NOISE STRENGTH AND VELOCITY MEMORY OF A BROWNIAN PARTICLE

LECTURER: One Cartesian component v of the velocity of a particle of mass m obeys the Langevin equation

m dv/dt = −ζv + F(t),  ζ > 0.

Here ζ is the friction coefficient, τ = m/ζ is the relaxation time, k is Boltzmann's constant and T is the temperature. The brackets ⟨…⟩ average over the initial velocity and over the random force F. The premises are:

(a) ⟨F(t)⟩ = 0.
(b) The force is white: ⟨F(t)F(s)⟩ = A δ(t − s), with a constant A still to be found.
(c) The initial velocity is uncorrelated with the later force: ⟨v(0)F(s)⟩ = 0 for s > 0.
(d) The particle starts in classical equilibrium: ⟨v(0)⟩ = 0 and, by equipartition, ⟨v(0)²⟩ = kT/m.

STUDENT: You give me ζ and A as two separate constants. What stops me from choosing A freely?

LECTURER: The demand that ⟨v²⟩ stays at kT/m for all later times. To use it, we need the velocity at later times.

PROBLEM 1. Express v(t) for t ≥ 0 through v(0) and F. Find ⟨v(t)⟩, and show that v(t) is uncorrelated with the force at any time later than t.

SOLUTION

LECTURER: Divide the equation by m and multiply it by exp(t/τ). The left side and the friction term combine into one derivative:

d/dt [exp(t/τ) v(t)] = exp(t/τ) F(t)/m.

Integrate from 0 to t and multiply by exp(−t/τ):

v(t) = exp(−t/τ) v(0) + (1/m) ∫₀ᵗ exp(−(t − s)/τ) F(s) ds.  (1)

By (a), the average is ⟨v(t)⟩ = exp(−t/τ) ⟨v(0)⟩, which is zero by (d).

STUDENT: So the mean is zero whatever A is. That fixes nothing.

LECTURER: It doesn't, so A has to come from the second moment. First finish the problem. Multiply (1) by F(t′) with t′ > t and average. The first term vanishes by (c). The second contains δ(s − t′) with s ≤ t < t′, so it vanishes by (b). Hence

⟨v(t)F(t′)⟩ = 0 for t′ > t.  (2)

Premise (c) therefore carries over from time 0 to every later starting time.

PROBLEM 2. Compute ⟨v(t)²⟩ for arbitrary A. Which A keeps it at kT/m?

SOLUTION

STUDENT: I square (1). The cross term contains ⟨v(0)F(s)⟩ and drops out by (c). The noise term is a double integral over s and s′.

LECTURER: The delta function removes one of the two integrations:

(A/m²) ∫₀ᵗ exp(−2(t − s)/τ) ds = (Aτ/2m²) [1 − exp(−2t/τ)].

Adding the contribution of the initial velocity gives

⟨v(t)²⟩ = (kT/m) exp(−2t/τ) + (Aτ/2m²) [1 − exp(−2t/τ)].  (3)

STUDENT: Then any A gives a steady state eventually. As t → ∞ I get ⟨v²⟩ = Aτ/(2m²).

LECTURER: Yes, but that steady value has to be the equilibrium one. Rewrite (3) as

⟨v(t)²⟩ = Aτ/(2m²) + [kT/m − Aτ/(2m²)] exp(−2t/τ).

This is constant in time if and only if the square bracket vanishes. That requires A = 2mkT/τ, and with m/τ = ζ,

⟨F(t)F(s)⟩ = 2ζkT δ(t − s).  (4)

With another A, the velocity would settle at a mean square that belongs to a different temperature, namely A/(2ζk).

PROBLEM 3. Multiply the Langevin equation by v and average. What must ⟨v(t)F(t)⟩ be if the energy is to stay constant?

SOLUTION

STUDENT: Here I object. The force is random and the velocity is uncorrelated with it, so I would set ⟨v(t)F(t)⟩ = 0. Then friction drains the energy and nothing replaces it.

LECTURER: Equation (2) covers forces later than t. At equal times the delta function sits on the edge of the integral in (1), so we need a limit. Replace δ(u) by the even function

g(u) = exp(−|u|/ε)/(2ε),

which has unit area and width ε. Keep (c), multiply (1) by F(t), average, and set u = t − s:

⟨v(t)F(t)⟩ = (A/m) ∫₀ᵗ exp(−u/τ) g(u) du = (A/2m) [1 − exp(−t/τ − t/ε)]/(1 + ε/τ).

For fixed t > 0 and ε → 0 this tends to A/(2m).

STUDENT: So half the area of g lies in the past, and that half has already acted on the velocity.

LECTURER: That is where the factor 1/2 comes from. The energy balance for one component becomes

d/dt (m⟨v²⟩/2) = −ζ⟨v²⟩ + A/(2m).

At ⟨v²⟩ = kT/m, friction removes energy at the rate ζkT/m = kT/τ. The noise supplies A/(2m). The two rates are equal when A = 2ζkT, in agreement with (4).

PROBLEM 4. Find the velocity autocorrelation C(t) = ⟨v(0)v(t)⟩ in the stationary state, for both signs of t.

SOLUTION

LECTURER: Start the solution (1) at a time t₁ ≥ 0 instead of 0. For u > 0,

v(t₁ + u) = exp(−u/τ) v(t₁) + (1/m) ∫₀ᵘ exp(−(u − r)/τ) F(t₁ + r) dr.  (5)

Multiply by v(t₁) and average. The integral drops out by (2), and ⟨v(t₁)²⟩ = kT/m by Problem 2:

⟨v(t₁)v(t₁ + u)⟩ = (kT/m) exp(−u/τ).

The right side does not contain t₁, so the correlation depends on the time difference alone. Exchanging the two factors changes the sign of that difference but not the product. Therefore

C(t) = (kT/m) exp(−|t|/τ) = (kT/m) exp(−ζ|t|/m).  (6)

STUDENT: I don't trust the absolute value yet. If I solve (5) for the earlier velocity, a factor exp(+u/τ) appears. Why doesn't the correlation grow toward the past?

LECTURER: Carry your calculation through. Solving (5) for v(t₁) gives

v(t₁) = exp(u/τ) { v(t₁ + u) − (1/m) ∫₀ᵘ exp(−(u − r)/τ) F(t₁ + r) dr }.

Now multiply by v(t₁ + u) and average. This time the force acts before the velocity it is paired with, so the integral survives. From (5), (2) and (b), for 0 < r < u,

⟨v(t₁ + u)F(t₁ + r)⟩ = (A/m) exp(−(u − r)/τ).

STUDENT: Then the integral gives (A/m²) ∫₀ᵘ exp(−2(u − r)/τ) dr. With A = 2ζkT that is (kT/m)[1 − exp(−2u/τ)].

LECTURER: Subtract it from kT/m and restore the prefactor:

exp(u/τ) · (kT/m) exp(−2u/τ) = (kT/m) exp(−u/τ).

The growing factor is overcompensated by the correlation between the velocity and its own past noise. Both routes give (6).

PROBLEM 5. The particle moves in an unbounded homogeneous medium, and Δx(t) is its displacement during a time t in the stationary state. Find ⟨Δx(t)²⟩ and the diffusion coefficient, defined by D = lim ⟨Δx(t)²⟩/(2t) for t → ∞.

SOLUTION

LECTURER: The displacement is the time integral of v, so its mean square is the double integral of C(t₁ − t₂) over the square 0 < t₁, t₂ < t. Because C is even, the two triangles on either side of the diagonal contribute equally. Within one triangle, a time difference s occurs along a stretch of length t − s. Hence

⟨Δx(t)²⟩ = 2 ∫₀ᵗ (t − s) C(s) ds.  (7)

Inserting (6) and integrating gives

⟨Δx(t)²⟩ = 2 (kTτ/m) { t − τ[1 − exp(−t/τ)] }.  (8)

Divide by 2t and let t → ∞. The second term in the braces stays below τ, so its share vanishes:

D = ∫₀^∞ C(s) ds = kTτ/m = kT/ζ.  (9)

STUDENT: Why the half-line? C lives on both sides of zero, and the integral over the full line is twice as large.

LECTURER: The full-line integral equals lim ⟨Δx²⟩/t. The definition of D divides by 2t, and that leaves the half-line.

STUDENT: And where did the mass go? It stands in the equation of motion and in (6), but not in kT/ζ.

LECTURER: Equation (9) is a product of two factors. The correlation starts at kT/m and lasts for a time m/ζ. At fixed ζ, a heavier particle moves more slowly but keeps its velocity longer, and m cancels. If τ is held fixed instead, ζ = m/τ grows with m, and D = kTτ/m falls as 1/m.

STUDENT: Does (8) also hold for times shorter than τ?

LECTURER: It holds for every t ≥ 0 under the premises. For t → 0, expanding the exponential gives ⟨Δx²⟩ → (kT/m)t², which is motion at constant velocity. At every finite t > 0 the subtracted term in (8) is positive, so ⟨Δx²⟩ is smaller than 2Dt.

PROBLEM 6. Apply the results to a classical Drude electron in a copper wiring metal at 300 K. The assumed relaxation time is 25 fs, and the assumed mass is that of a free electron. Find the friction coefficient, the noise strength, the velocity correlation and the diffusion coefficient. Then check D against the drift in an electric field.

SOLUTION

LECTURER: In the Drude picture, the mean momentum lost to scattering per unit time is mv/τ. That is a friction force with ζ = m/τ. We represent the scattering by the Langevin equation with white noise. The numbers then follow from (4), (6) and (9):

Friction coefficient: ζ = m/τ = 3.64 × 10⁻¹⁷ kg/s.
Noise strength: 2ζkT = 3.02 × 10⁻³⁷ N² s.
Root-mean-square velocity of one component: √(kT/m) = 67.4 km/s.
Mean power removed by friction and supplied by the noise in the model, per component: kT/τ = 1.03 eV/ps.
Diffusion coefficient: D = kTτ/m = 1.14 cm²/s.

STUDENT: How long does this electron remember its velocity?

LECTURER: By (6), the correlation after 50.0 fs, which is 2τ, has dropped to a fraction 0.135 of its initial value. Over a longer time of 1 ps, (8) gives a root-mean-square displacement of 14.9 nm along one axis. The long-time formula √(2Dt) would give 15.1 nm, which is larger, as Problem 5 requires.

The full curve bends away from the constant-velocity line and approaches the diffusion line, staying below both; the two lines cross at t = 2τ = 50.0 fs. Plotted is the root-mean-square displacement along one axis from (8) against the time t, together with its short-time and long-time forms, for the classical model electron with T = 300 K and τ = 25 fs held fixed.

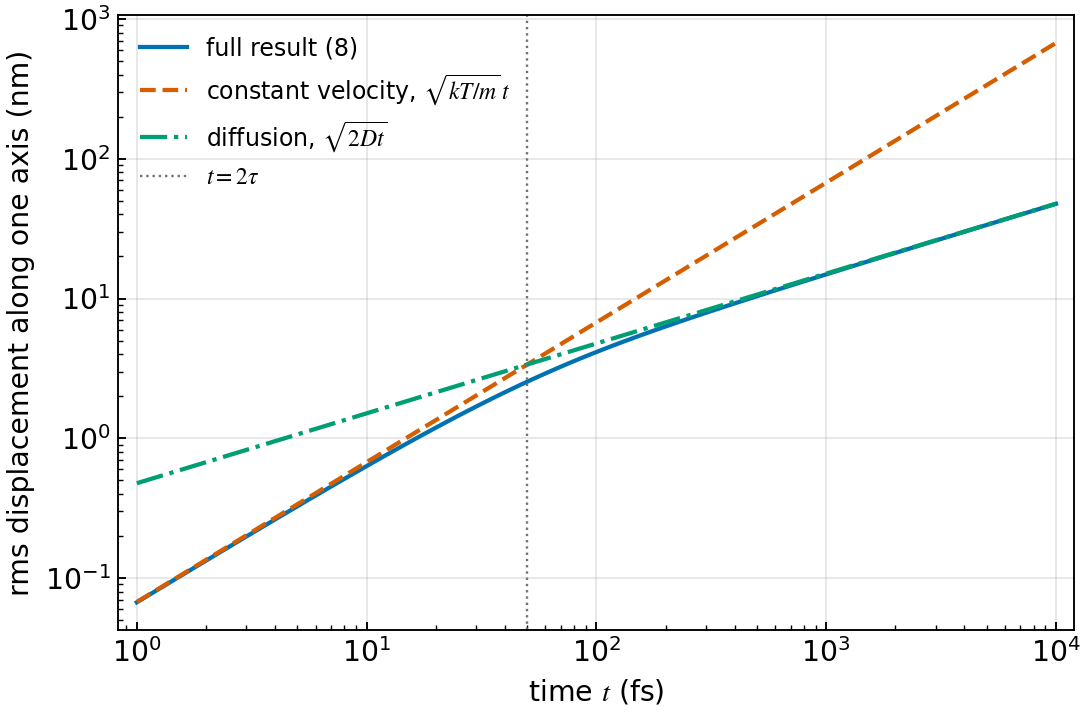

STUDENT: All of this came from fluctuations. Can I get at the same D by pushing the electron?

LECTURER: Add a constant field E, which exerts the force −eE on the electron, with e the elementary charge. Averaging the Langevin equation in the steady state gives 0 = −ζ⟨v⟩ − eE, so the drift speed per unit field is

μ = e/ζ = eτ/m = 44.0 cm²/(V s).

Combining this with (9) gives D/μ = kT/e = 25.9 mV. The relaxation time has cancelled. The friction that limits the drift also sets the noise that drives the diffusion.

STUDENT: One last objection. Electrons are fermions. May I use equipartition for them in a metal?

LECTURER: Test it on an ideal free-electron gas with an assumed density n = 8 × 10²² cm⁻³ and two spin states. At zero temperature it fills a sphere in velocity space with radius

v_F = (ħ/m)(3π²n)^(1/3).

The average of v² over this sphere is 3v_F²/5, so one component has the mean square v_F²/5. The filled sphere is the state of lowest kinetic energy at this density, so at temperature T the mean square is at least as large.

STUDENT: And compared with kT/m?

LECTURER: The ratio of v_F²/5 to kT/m is 105. Premise (d) therefore fails for this Fermi gas at 300 K. The values of the noise strength, the velocity correlation and D found above belong to the classical model electron, for which (d) was assumed.

STUDENT: So what I may carry away is the chain of reasoning, with its premises attached.

LECTURER: Yes. For linear friction, white noise uncorrelated with earlier velocities, and classical equipartition, stationarity gives

⟨F(t)F(s)⟩ = 2ζkT δ(t − s),
⟨v(0)v(t)⟩ = (kT/m) exp(−ζ|t|/m),
D = ∫₀^∞ ⟨v(0)v(t)⟩ dt = kT/ζ.